# Coriolis contribution to the Herman–Wallis coefficient of a linear molecule

Coriolis coupling mixes bending states into the two levels of a parallel fundamental, so each line borrows some perpendicular transition moment. I derive the resulting factor $F=(1+A_1m)^2$ in the line strength, including the sign of $A_1$, by a contact transformation.

## Premises and conventions

I take a linear molecule in a $^1\Sigma$ electronic state, with the molecule-fixed $z$ axis along the equilibrium line of nuclei. Energies are divided by $hc$, so the harmonic frequencies $\omega$ and the rotational constant $B$ are wavenumbers. Angular momenta are in units of $\hbar$.

**1. The vibrations are harmonic.** I label stretches by $k$ and doubly degenerate bends by $s$. Atom $i$, of mass $M_i$, is displaced according to

$$\sqrt{M_i}\,\Delta z_i=\sum_k L_{ik}Q_k,\qquad \sqrt{M_i}\,\Delta x_i=\sum_s L_{is}Q_{sx},\qquad \sqrt{M_i}\,\Delta y_i=\sum_s L_{is}Q_{sy},$$

with real normalised vectors $L$. From each normal coordinate $Q$ and its momentum $P$ I form $q=(2\pi c\omega/\hbar)^{1/2}Q$ and $p=(2\pi c\omega\hbar)^{-1/2}P$, so that $[q,p]=i$. The vibrational Hamiltonian $H_v$ is the sum of $\tfrac12\omega(p^2+q^2)$ over all stretches and bend components. My phases are

$$\langle1|q|0\rangle=\frac{1}{\sqrt2},\qquad \langle1|p|0\rangle=\frac{i}{\sqrt2}.\tag{1}$$

**2. The moment of inertia is held at its equilibrium value $I_e$.** This premise defines what I call the Coriolis contribution. I use Watson's isomorphic Hamiltonian for a linear molecule,

$$H=H_v+B\left[(J_x-G_x)^2+(J_y-G_y)^2\right],\qquad B=\frac{h}{8\pi^2cI_e},\tag{2}$$

where $\mathbf G$ is the vibrational angular momentum. The physical states are those on which $J_z$ and $G_z$ have the same eigenvalue $\ell$. Let $\lambda_\alpha$ be the cosine of the angle between the molecular axis $\alpha$ and the space-fixed axis $Z$. The molecule-fixed components obey

$$[J_\alpha,J_\beta]=-i\sum_\gamma\epsilon_{\alpha\beta\gamma}J_\gamma,\qquad [J_\alpha,\lambda_\beta]=-i\sum_\gamma\epsilon_{\alpha\beta\gamma}\lambda_\gamma,\tag{3}$$

and they commute with every $q$ and $p$.

**3. The dipole moment is linear in the coordinates.** Its space-fixed component is

$$\mu_Z=\lambda_z\Big(\mu_e+\sum_k\mu_kq_k\Big)+\sum_s\mu_s\,(\lambda_xq_{sx}+\lambda_yq_{sy}).\tag{4}$$

Here $\mu_e$ is the permanent moment, $\mu_k=\partial\mu_z/\partial q_k$, and $\mu_s=\partial\mu_x/\partial q_{sx}=\partial\mu_y/\partial q_{sy}$ is the derivative per component of the bend.

**4. I work to first order in the couplings proportional to $B$.** The ground level and the level $1_k$, with one quantum in stretch $k$, must be separated from each level they couple to by much more than the coupling element. The corrections to the transition moment must be small compared with $\mu_k$.

I number the lines $J'\leftarrow J''$ by $m=J''+1$ in the R branch and $m=-J''$ in the P branch. In both branches

$$J'(J'+1)=m(m+1),\qquad J''(J''+1)=m(m-1).\tag{5}$$

Let $\Lambda=\langle J'|\lambda_z|J''\rangle$ be the element between rotational functions with $\ell=0$, and write the transition moment of a line as $\Lambda R(m)$. Summing $|\Lambda|^2$ over magnetic sublevels and the three space-fixed directions gives the Hönl–London factor $|m|$. The line strength is then $|m|R(m)^2$, and I define

$$F(m)=\left[R(m)/R(0)\right]^2,$$

with $R(0)$ the part of $R$ that is independent of $m$.

## The Coriolis operator

Expanding (2) with $J_x^2+J_y^2=\mathbf J^2-J_z^2$ gives $H=H_0+H_C+V$, where

$$H_0=H_v+B\mathbf J^2,\qquad H_C=-2B(J_xG_x+J_yG_y),\qquad V=B(G_x^2+G_y^2-J_z^2).$$

At first order the effects of $H_C$ and $V$ add, so I dispose of $V$ first. On physical states it equals $B(G_x^2+G_y^2-G_z^2)$, a vibrational operator that conserves $\ell$. It therefore mixes $\ell=0$ states into the two levels with coefficients independent of $J$. Between such states the transverse part of (4) has no elements, because it changes $\ell$ by one, and the axial part gives $\Lambda$ times a vibrational integral. Thus $V$ adds a constant to $R$, which I write as $\delta/\sqrt2$.

For $H_C$ I insert the displacements into the sum over atoms of displacement crossed with momentum:

$$\hbar G_y=\sum_{k,s}\zeta_{ks}(Q_kP_{sx}-Q_{sx}P_k),\qquad \hbar G_x=-\sum_{k,s}\zeta_{ks}(Q_kP_{sy}-Q_{sy}P_k),$$

$$\zeta_{ks}=\sum_iL_{ik}L_{is}.\tag{6}$$

Equation (6) fixes my sign convention for the Coriolis constant. Since $H_C$ is a sum over stretch–bend pairs, I treat one pair, write $\zeta$ for $\zeta_{ks}$ and drop the label $s$ from the bend operators. With

$$r=\sqrt{\omega_s/\omega_k},\qquad u=J_yq_x-J_xq_y,\qquad v=J_yp_x-J_xp_y,$$

the change to dimensionless variables gives

$$H_C=-2B\zeta\left(r\,q_kv-r^{-1}p_ku\right).\tag{7}$$

## The contact transformation

For a Hermitian generator $S$ of first order,

$$e^{iS}He^{-iS}=H_0+V+H_C+i[S,H_0]+\dots,$$

so $H_C$ is removed if $i[H_0,S]=H_C$. For each oscillator $i[H_0,q]=\omega p$ and $i[H_0,p]=-\omega q$. Because $\mathbf J^2$ commutes with $J_x$ and $J_y$, it follows that $i[H_0,u]=\omega_sv$ and $i[H_0,v]=-\omega_su$. The commutator with $H_0$ therefore turns $q_ku$ and $p_kv$ into the two products in (7), and I take

$$S=a\,q_ku+b\,p_kv.\tag{8}$$

This generator keeps physical states physical. Indeed $[J_z,u]$ and $[G_z,u]$ both equal $i(J_xq_x+J_yq_y)$, so $u$ commutes with $J_z-G_z$, and the same steps apply to $v$.

The commutator is

$$i[H_0,S]=(a\omega_s-b\omega_k)\,q_kv+(a\omega_k-b\omega_s)\,p_ku.$$

Comparison with (7) gives two equations,

$$a\omega_s-b\omega_k=-2B\zeta r,\qquad a\omega_k-b\omega_s=2B\zeta/r.$$

Premise 4 excludes $\omega_k=\omega_s$, so they have the unique solution

$$a=\frac{2B\zeta\,(\omega_k^2+\omega_s^2)}{\sqrt{\omega_k\omega_s}\,(\omega_k^2-\omega_s^2)},\qquad b=\frac{4B\zeta\sqrt{\omega_k\omega_s}}{\omega_k^2-\omega_s^2}.\tag{9}$$

The full generator is the sum of (8) over all pairs.

## The transformed dipole moment

The eigenfunctions of $H$ are $e^{-iS}$ times those of the transformed Hamiltonian. I therefore need the elements of $\mu_Z+i[S,\mu_Z]$ between the uncoupled states $|0;J''\rangle$ and $|1_k;J'\rangle$.

Neither state has a bending quantum, so a term that is odd in the operators of any bend does not contribute. Each pair term of $S$ is linear in one bend and must be combined with the dipole term of that same bend. This removes $\mu_e$ and all stretch terms of (4) from the commutator. The stretch operator in $S$ must then create the quantum in $k$. Hence the bends contribute additively, each through its pair with $k$.

I write $S=J_yT_x-J_xT_y$ with $T_\alpha=a\,q_kq_\alpha+b\,p_kp_\alpha$. For vibrational operators $A,A'$ and rotational operators $C,C'$, with braces denoting anticommutators,

$$[AC,A'C']=\tfrac12[A,A']\{C,C'\}+\tfrac12\{A,A'\}[C,C'].$$

The cross terms vanish, since $[T_x,q_y]=0$ and $[J_y,\lambda_y]=0$, and likewise with $x$ and $y$ exchanged. In the remaining terms I use $i[T_\alpha,q_\alpha]=b\,p_k$ and, from (3), $[J_y,\lambda_x]=i\lambda_z=-[J_x,\lambda_y]$. This gives

$$i[S,\lambda_xq_x+\lambda_yq_y]=\tfrac12b\,p_kW-\tfrac12\big(\{T_x,q_x\}+\{T_y,q_y\}\big)\lambda_z,\tag{10}$$

where $W=\{J_y,\lambda_x\}-\{J_x,\lambda_y\}$.

The operator $W$ reduces to a commutator. From (3),

$$[\mathbf J^2,\lambda_z]=\sum_\alpha\{J_\alpha,[J_\alpha,\lambda_z]\}=i\{J_x,\lambda_y\}-i\{J_y,\lambda_x\}=-iW.$$

By (5), $J'(J'+1)-J''(J''+1)=2m$, so

$$\langle J'|W|J''\rangle=2im\,\Lambda.\tag{11}$$

With (1), the first term of (10) has the element $\tfrac12b\,(i/\sqrt2)(2im\Lambda)=-bm\Lambda/\sqrt2$.

In the second term I average over the ground state of the bend, where $\langle q_\alpha^2\rangle=\tfrac12$ and $\langle\{p_\alpha,q_\alpha\}\rangle=0$. The term becomes $-a\,q_k\lambda_z$, with element $-a\Lambda/\sqrt2$. Adding the unperturbed moment and the constant from $V$, I obtain

$$R(m)=\frac{1}{\sqrt2}\Big[\mu_k+\delta-\sum_s\mu_s\,(a_s+b_sm)\Big],\tag{12}$$

where $a_s$ and $b_s$ are the values (9) for bend $s$.

## The Herman–Wallis coefficient

I divide (12) by $R(0)$. The terms $\delta$ and $a_s\mu_s$ are of first order, and they divide a term that is already of first order, so they drop out of the ratio at this order. The result is

$$\boxed{F=(1+A_1m)^2,\qquad A_1=-\sum_s\frac{4B\,\zeta_{ks}\sqrt{\omega_k\omega_s}}{\omega_k^2-\omega_s^2}\,\frac{\mu_s}{\mu_k}}\tag{13}$$

under premises 1–4. The expression inside the square is a first-order amplitude, so (13) determines the term $2A_1m$ of $F$. A term in $m^2$ in the amplitude would be of second order and is not determined here.

Each bend contributes with magnitude

$$\frac{4B\,|\zeta_{ks}|\sqrt{\omega_k\omega_s}}{|\omega_k^2-\omega_s^2|}\left|\frac{\mu_s}{\mu_k}\right|$$

and with the sign of $-\zeta_{ks}\mu_k\mu_s(\omega_k-\omega_s)$. Reversing $Q_k$ reverses both $\zeta_{ks}$ and $\mu_k$, and reversing the bend coordinates reverses both $\zeta_{ks}$ and $\mu_s$. The sign of $A_1$ is therefore independent of these choices. A bend that lies below the stretch and has $\zeta_{ks}\mu_k\mu_s>0$ weakens the R branch and strengthens the P branch.

## A check by explicit mixing of states

To separate the shares of the two levels, I repeat the calculation for one bend with perturbed wavefunctions. Put $X=J(J+1)$. For $J\ge1$ the states

$$|s;J\rangle=-i\sqrt{2/X}\;u\,|0;J\rangle,\qquad |ks;J\rangle=-i\sqrt{2/X}\;u\,|1_k;J\rangle$$

are normalised, because $u^2$ averages to $X/2$. On a state without bending quanta $v$ acts as $iu$, so (7) gives

$$\langle s|H_C|1_k\rangle=B\zeta\,(r+r^{-1})\sqrt X,\qquad \langle ks|H_C|0\rangle=B\zeta\,(r-r^{-1})\sqrt X.\tag{14}$$

The mixing coefficients are these elements divided by $\omega_k-\omega_s$ and by $-(\omega_k+\omega_s)$, respectively. The other admixed states have no dipole element with the opposite level of the line.

By (3), $J_y\lambda_x-J_x\lambda_y=\tfrac12W+i\lambda_z$ and $\lambda_xJ_y-\lambda_yJ_x=\tfrac12W-i\lambda_z$. With (11), the borrowed moments are

$$\langle s;J'|\mu_Z|0;J''\rangle=-\frac{\mu_s(m+1)\Lambda}{\sqrt{2X'}},\qquad \langle1_k;J'|\mu_Z|ks;J''\rangle=\frac{\mu_s(m-1)\Lambda}{\sqrt{2X''}}.$$

I multiply each by its mixing coefficient and define $\rho=(\omega_k-\omega_s)/(\omega_k+\omega_s)$. The change in $R$ is

$$\Delta R=-\frac{\mu_s}{\sqrt2}\,\frac{B\zeta}{\sqrt{\omega_k\omega_s}}\left[\frac{m+1}{\rho}-\rho\,(m-1)\right].\tag{15}$$

The first term in the bracket comes from the upper level and the second from the lower level. Each vanishes when its level has $J=0$, so (15) covers those lines too. Since

$$\frac1\rho-\rho=\frac{4\omega_k\omega_s}{\omega_k^2-\omega_s^2},\qquad \frac1\rho+\rho=\frac{2(\omega_k^2+\omega_s^2)}{\omega_k^2-\omega_s^2},$$

equation (15) equals $-\mu_s(a+bm)/\sqrt2$, in agreement with (12). The share of the lower level in $A_1$ is $-\rho^2$ times that of the upper level.

## Illustration: $\nu_3$ of a model C₂H₂ coupled to $\nu_5$

I take a centrosymmetric chain H–C–C–H with masses $M_{\rm H}$ = 1.008 amu and $M_{\rm C}$ = 12 amu. The other inputs are assumed parameters, so the numbers below belong to the model:

- The assumed bond lengths are 1.1 Å for C–H and 1.2 Å for C–C.
- The assumed wavenumbers are $\omega_3$ = 3300 cm⁻¹ for the ungerade stretch and $\omega_5$ = 700 cm⁻¹ for the ungerade bend.
- The assumed effective charge on each H is $e_\parallel$ = 0.2 $e$ for axial and $e_\perp$ = 0.2 $e$ for transverse displacement, where $e$ is the elementary charge. Each C carries the opposite charge.

The geometry gives $B$ = 1.17 cm⁻¹.

In an ungerade mode the two H atoms have equal displacements, and so do the two C atoms. A fixed centre of mass and normalisation then determine the vector up to its sign. Choosing H to move in the positive direction, I find for both $\nu_3$ and $\nu_5$

$$L_{\rm H}=\sqrt{\frac{M_{\rm C}}{2(M_{\rm H}+M_{\rm C})}},\qquad L_{\rm C}=-\sqrt{\frac{M_{\rm H}}{2(M_{\rm H}+M_{\rm C})}}.$$

Equation (6) gives $\zeta_{35}=2L_{\rm H}^2+2L_{\rm C}^2=1$. In the gerade bend $\nu_4$, equivalent atoms move oppositely, so the terms of (6) cancel in pairs and $\zeta_{34}=0$. The sum in (13) thus reduces to $\nu_5$.

With atomic charges $e_i$, the dipole derivative with respect to $Q$ is $\sum_ie_iL_i/\sqrt{M_i}$. Writing $M_r=M_{\rm H}M_{\rm C}/(M_{\rm H}+M_{\rm C})$ and converting to $q$, I get

$$\mu_3=e_\parallel\sqrt{\frac{\hbar}{\pi c\,\omega_3M_r}},\qquad \mu_5=e_\perp\sqrt{\frac{\hbar}{\pi c\,\omega_5M_r}}.$$

Their values are $\mu_3$ = 0.142 D and $\mu_5$ = 0.309 D. The product $\zeta_{35}\mu_3\mu_5$ is positive and the bend lies below the stretch, so $A_1$ is negative. Equation (13) becomes

$$A_1=-\frac{4B\,\omega_3}{\omega_3^2-\omega_5^2}\,\frac{e_\perp}{e_\parallel},$$

which gives $A_1$ = −0.00148. By (15), the upper level supplies −0.00256 and the lower level supplies 0.00108.

| Line | $m$ | $F=(1+A_1m)^2$ |
|---|---|---|
| P(20) | −20 | 1.060 |
| P(10) | −10 | 1.030 |
| R(9) | 10 | 0.971 |
| R(19) | 20 | 0.942 |

The highest upper level in the table has $J'=20$. There (14) gives a coefficient of 0.024 for the admixed $\nu_5$ state, small compared with one, as premise 4 requires. The lines R(19) and P(20) have the same Hönl–London factor, so without the coupling their line strengths would be equal. With it, the strength of R(19) in this model is 0.89 times that of P(20).

How much does each of the two levels contribute to this asymmetry between the branches? The plot shows $F=(1+A_1m)^2$ against $m$ for the model, with $A_1$ = −0.00148, together with the curves obtained when $A_1$ is replaced by the share of the upper or the lower level alone. Mixing in the upper level strengthens the P branch and weakens the R branch, while mixing in the lower level acts the opposite way and cancels a fraction $\rho^2$ = 0.42 of the upper level's slope at $m=0$.

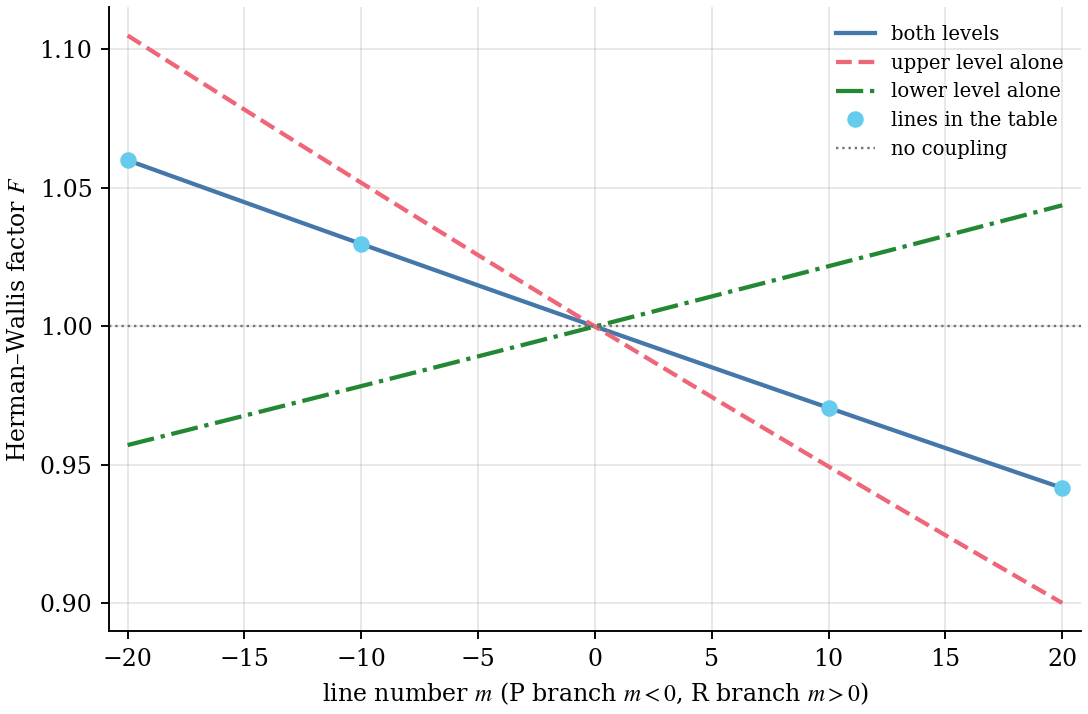

